Landau-Zener hopping of a polaron: does the coupling leave the barrier alone?

A hole polaron in an oxide memory layer hops between two equivalent sites. The crossing model gives its rate a ceiling that does not depend on the electronic coupling V. Its derivation assumes that V switches the electronic state but does not change the energy at which the switch happens.

The crossing model

Let x be a classical lattice coordinate with mass m and angular frequency ω, and let d be the distance between the two minima. With q = x/d and reorganization energy λ = mω²d²/2, the energies with the hole on the initial and final site (the diabatic curves) are

E_i = λq², E_f = λ(1 − q)².

They cross at q = 1/2, at the height E_b = λ/4. The coupling V > 0 is constant. For straight curves near the crossing and constant speed v, the Landau-Zener probability of changing site in one pass is

P = 1 − exp[−2πV²/(ħv|F_i − F_f|)], with |F_i − F_f| = mω²d.

With probability 1 − P the first pass leaves the system on the upper branch. Each later pass releases it with probability 1 − P, first towards the initial side, then towards the final side, and so on alternately. Adding probabilities, without interference, gives the transmission factor

κ = P + (1 − P)²(P + P³ + P⁵ + …) = 2P/(1 + P).

Now average over the thermal flux at the crossing. With u = mv²/(2kT), the flux has weight exp(−u), and

rate = (ω/2π) K exp(−E_b/kT), K = ∫₀^∞ κ exp(−u) du,
P = 1 − exp(−g/√u), g = πV²/[ħω√(λkT)].

For small g, κ ≈ (2/√u) g and K ≈ 2√π g, which is the Marcus rate. For large g, K → 1 and the rate saturates at

k_sat = (ω/2π) exp(−λ/4kT).

Where the assumption enters

The factor exp(−E_b/kT) comes from the thermal population of the uncoupled curve E_i, evaluated at the uncoupled crossing. V appears in κ and nowhere else. In the adiabatic limit, however, the system follows the lower eigenvalue of the matrix with diagonal E_i, E_f and off-diagonal V. The barrier must be read from that curve.

The correction

With s = 2q − 1, the lower eigenvalue is

E₋ = λ(1 + s²)/4 − √(λ²s²/4 + V²).

Take V < λ/2, so that two wells remain.

1. Top. At s = 0, E₋ = λ/4 − V.
2. Minima. Setting the slope to zero makes the square root equal to λ/2. Hence s² = 1 − 4V²/λ² and E₋ = −V²/λ.
3. Barrier. The difference is E_a = λ/4 − V + V²/λ = (λ/2 − V)²/λ.
4. Well frequency. The curvature in s at a minimum is (λ/2)(1 − 4V²/λ²), against λ/2 without coupling. Hence ω_a = ω√(1 − 4V²/λ²).

For a thermally populated harmonic well, with motion confined to the lower curve and no recrossing, the rate is k_a = (ω_a/2π) exp(−E_a/kT). Dividing by the ceiling gives

k_a/k_sat = √(1 − 4V²/λ²) exp[(V − V²/λ)/kT].

To first order in V, the logarithm of this ratio is V/kT. The first correction is therefore a factor exp(V/kT), and the yardstick for V is kT, not the barrier height.

Size in a model memory oxide

Take T = 400 K and the assumed parameters λ = 1.2 eV, V = 0.1 eV and ħω = 30 meV. They describe a model oxide, not a particular material.

The flux average gives K = 0.995, so the crossing model is close to its ceiling.

Quantity | Crossing model at its ceiling | Lower adiabatic curve
Barrier (eV) | 0.300 | 0.208
Hop rate (s⁻¹) | 1.20 × 10⁹ | 1.70 × 10¹⁰

The first correction alone multiplies the rate by 18.2. With the V² terms in the barrier and the change in well frequency, the factor is 14.1. Replacing the harmonic well by an integral over the whole lower well gives 14.0.

The crossing-model rate levels off at its ceiling as V grows, whereas the rate on the lower adiabatic curve keeps rising. The plot shows both rates divided by k_sat, together with the first correction exp(V/kT), for T = 400 K, λ = 1.2 eV and ħω = 30 meV. The adiabatic results apply only where V is large enough to confine the motion to the lower curve, so their left-hand ends are not predictions for weak coupling.

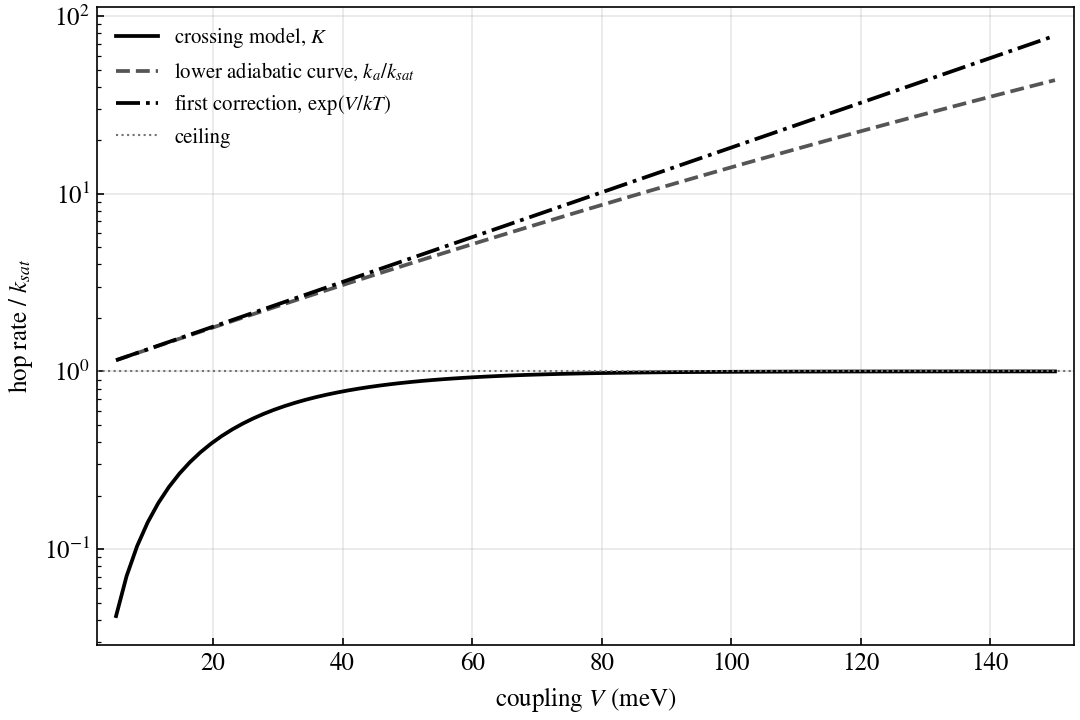

The assumption also affects parameter extraction. If λ, V and ω do not depend on temperature, a plot of ln k_a against 1/T has slope −E_a/k. Reading λ as four times this barrier would return 0.833 eV instead of the 1.2 eV put into the model. In the adiabatic limit, the barrier gives one relation between λ and V, E_a = (λ/2 − V)²/λ, and does not by itself determine both.